# Hot spot over a void: dropping the assumption of one temperature through the die

## The model

A silicon die of thickness $t$ and constant conductivity $k$ fills $0<z<t$ and is unbounded sideways. The gallium nitride film on top is modelled as a source of uniform, steady flux $q$ that carries no heat sideways. Grease of conductance $h$ per unit area joins the bottom face to an isothermal sink, except over an insulating void $r<a$. Temperatures are measured from that of the sink.

Without the void the temperature is $T_0=q/h+qz/k$. The excess $\theta=T-T_0$ obeys Laplace's equation, vanishes far from the void and has $\partial_z\theta=0$ at the top. The extra flux leaving the bottom is

$$g(r)=k\,\partial_z\theta\big|_{z=0}=\begin{cases}-q, & r<a,\\ h\,\theta(r,0), & r>a.\end{cases}$$

Let $\bar\theta$ be the average of $\theta$ over the thickness and $\nabla_r^2$ the in-plane Laplacian. Integrating Laplace's equation over $z$ gives

$$kt\,\nabla_r^2\bar\theta=g. \tag{1}$$

The assumption to be examined is that of a thin die: the temperature is the same at every depth.

## Where the assumption enters

> **Predict.** Equation (1) was obtained without it. At which steps will it be needed?

It enters twice. The grease responds to the bottom face, so closing (1) requires $\theta(r,0)=\bar\theta$. The hot spot is read on the top face, which requires $\theta(0,t)=\bar\theta(0)$.

With $b=\sqrt{h/(kt)}$, equation (1) then gives $\bar\theta=\bar\theta(a)+q(a^2-r^2)/(4kt)$ inside the void and $\bar\theta=AK_0(br)$ outside, where $K_n$ are the modified Bessel functions of the second kind. Since $g$ is bounded, $\bar\theta$ and its slope are continuous at the rim. Matching slopes gives $AbK_1(ba)=qa/(2kt)$, so the centre excess is

$$\Delta T_0=\frac{qa^2}{4kt}+\frac{qa\,K_0(ba)}{2ktb\,K_1(ba)}. \tag{2}$$

## Restoring the depth

We expand in the Biot number $\mathrm{Bi}=ht/k=(bt)^2\ll1$ at fixed $x=ba$. The ratio $t/a=\sqrt{\mathrm{Bi}}/x$ is then small too.

> **Predict.** Where $g>0$, does the excess at the bottom face lie above or below $\bar\theta$, and by what fraction of $gt/k$?

In $\partial_z^2\theta=-\nabla_r^2\theta$, replace the right side by its leading value $-\nabla_r^2\bar\theta=-g/(kt)$. Integrate twice, with zero slope at the top and mean $\bar\theta$:

$$\theta=\bar\theta+\frac{gt}{k}\left[\frac16-\frac12\left(1-\frac zt\right)^2\right]. \tag{3}$$

The bottom value is $\bar\theta-gt/(3k)$ and the top value is $\bar\theta+gt/(6k)$. Each repairs one use of the assumption.

**The bond.** Outside the void, $g=h[\bar\theta-gt/(3k)]$, so $g=h\bar\theta/(1+\mathrm{Bi}/3)$. The mean $\bar\theta(0)$ is therefore given by (2) with $b$ replaced by

$$b'=\frac{b}{\sqrt{1+\mathrm{Bi}/3}}.$$

**The reading.** Over the void $g=-q$, so the excess at the top is $\bar\theta-qt/(6k)$.

> **Predict.** At the rim $g$ jumps, and (3) jumps with it. Does smoothing that step add another first-order term?

Depth-dependent modes $\cos(n\pi z/t)$, with $n\ge1$, decay sideways over lengths $t/(n\pi)$, so the step is smoothed within a strip of width of order $t$. There $\theta$ departs from (3) by an amount of order $qt/k$. The heat removed per unit length of rim changes by an amount of order $h(qt/k)t=\mathrm{Bi}\,qt$. The heat crossing a unit length of rim is $qa/2$, so the relative change is of order $\mathrm{Bi}\,t/a$, that is $\mathrm{Bi}^{3/2}$. The strip adds no first-order term.

## The first correction

> **Predict.** Do the bond and the reading move the hot spot in the same direction?

Write $R=K_0(x)/K_1(x)$, which lies between 0 and 1. The second term of (2) is $[qa^2/(2kt)]\,R/x$. From $K_0'=-K_1$ and $K_1'=-K_0-K_1/x$,

$$\frac{d}{dx}\frac{R}{x}=-\frac{1-R^2}{x}.$$

Replacing $b$ by $b'$ shifts $x$ by $-x\,\mathrm{Bi}/6$ to first order. Using $\mathrm{Bi}\,a^2=x^2t^2$ and adding the reading term, the centre excess on the top face becomes $\Delta T_0+\delta$, with

$$\delta=\frac{qt}{12k}\,x^2(1-R^2)-\frac{qt}{6k}. \tag{4}$$

The two terms oppose each other: the weaker effective bond raises the excess and the reading lowers it. Dividing by (2),

$$\frac{\delta}{\Delta T_0}=\mathrm{Bi}\,\frac{x^2(1-R^2)-2}{3x(x+2R)}.$$

## Its size for thinned silicon on grease

Take $k$ = 130 W/(m K) for silicon (compiled value, Ioffe Institute), $t$ = 0.1 mm, $q$ = 50 W/cm² and an assumed grease conductance $h$ = 50000 W/(m² K). The results belong to this model. They are $\mathrm{Bi}$ = 0.0385, $1/b$ = 0.510 mm and $q/h$ = 10 K, and for two voids:

| Quantity | $a$ = 0.5 mm | $a$ = 2 mm |
|---|---|---|
| $x$ | 0.981 | 3.92 |
| $\Delta T_0$ (K) | 5.82 | 56.0 |
| Bond term (K) | 0.016 | 0.101 |
| Reading term (K) | -0.064 | -0.064 |
| $\delta$ (K) | -0.048 | 0.037 |
| $\delta/\Delta T_0$ (%) | −0.83 | 0.065 |

The correction is negative for the smaller void, positive for the larger, and below one percent for both. It passes through zero where $x^2(1-R^2)=2$, at $x$ = 2.72, or $a$ = 1.39 mm.

The plot below shows the two terms of (4) and their sum $\delta$ against the void radius, for $t$ = 0.1 mm, $q$ = 50 W/cm² and $\mathrm{Bi}$ = 0.0385. The reading term stays at -0.064 K whatever the radius, while the bond term grows with the void and cancels it at $a$ = 1.39 mm. The thin-die result (2) thus overestimates the centre excess for smaller voids and underestimates it for larger ones.

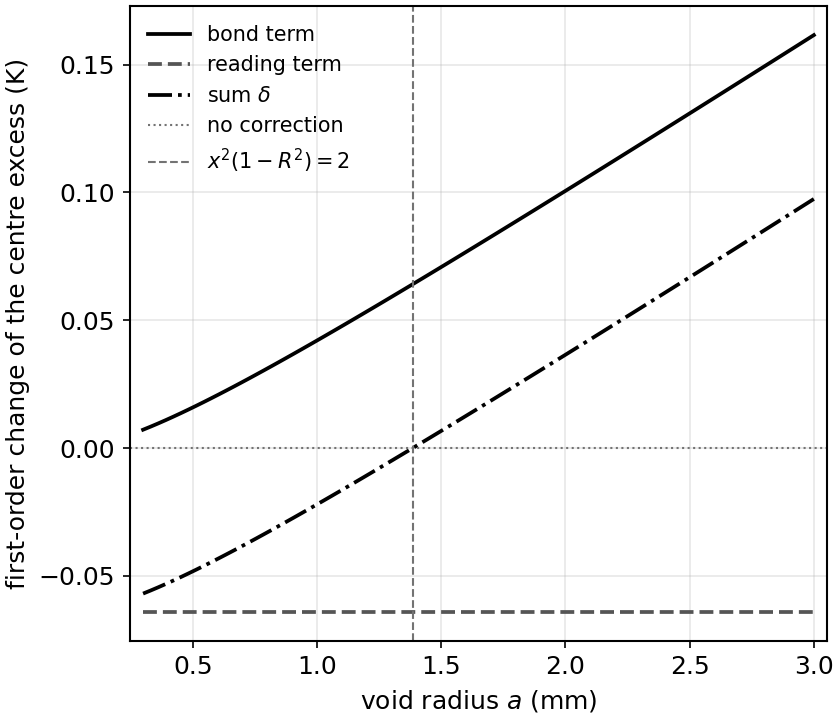

> **Predict.** Is $\delta$ the whole change in the temperature of the hot spot above the sink?

It is not, because the void-free top face also rises, from $q/h$ to $q/h+qt/k$. The added $qt/k$ = 0.385 K exceeds $|\delta|$ for both voids. To first order the hot spot lies $q/h+qt/k+\Delta T_0+\delta$ above the sink. For the smaller void this is 16.15 K, against 15.82 K with one temperature through the die.